The next measurement should test what limits a charge-trap memory cell. Electrons tunnel through a thin oxide into a storage layer and shift the transistor's threshold by $U$. The curves come from a model of three cells that differ only in the blocking layer between storage layer and gate. The model lets no electron escape to the gate.

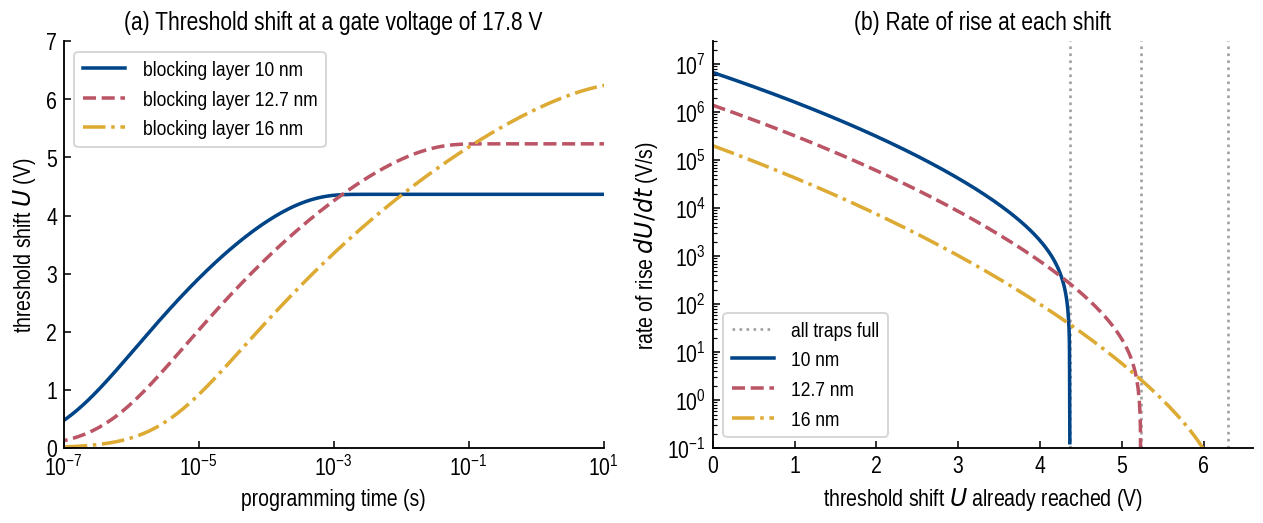

**Option A: the 10 nm cell, for the ceiling.** In panel (a), find where the blue curve turns flat, and start the pulses there. Repeat them at a gate voltage 1 V higher. If the plateau is set by full traps, it stays put and is only reached sooner. If it is a balance between capture and escape, it should move.

**Option B: the 16 nm cell, for the tunnelling law.** Stored charge slows programming in two ways: it weakens the tunnelling field and it uses up empty traps. Panel (b) lets us separate them, because the empty fraction is $1-U/U_\text{full}$, with $U_\text{full}$ at the dotted line.

| From $U=0$ to 4 V | 10 nm | 16 nm |
|---|---|---|
| total slowing | about 3000× | about 2000× |
| from filled traps | 12× | 2.7× |
| from the weaker field | about 250× | about 700× |

The yellow curve is therefore the cleaner test of tunnelling: an error in the trap count disturbs it far less.

**Option C: the 12.7 nm cell, for a working target.** Follow the 5 V level across panel (a). The blue curve never reaches it, and the dashed curve arrives several times sooner than the yellow one. If the question is whether a 5 V shift can be programmed quickly, measure this cell.

**Order.** Begin with A. The choice in C relies on each ceiling being a count of full traps, and A tests that with pulses of a second or less. If the plateau moves, add escape to the model before choosing a thickness. If it holds, run B next, measuring $U$ after successive short pulses to obtain the rate.

Run time: the calculation behind this took 0.05 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
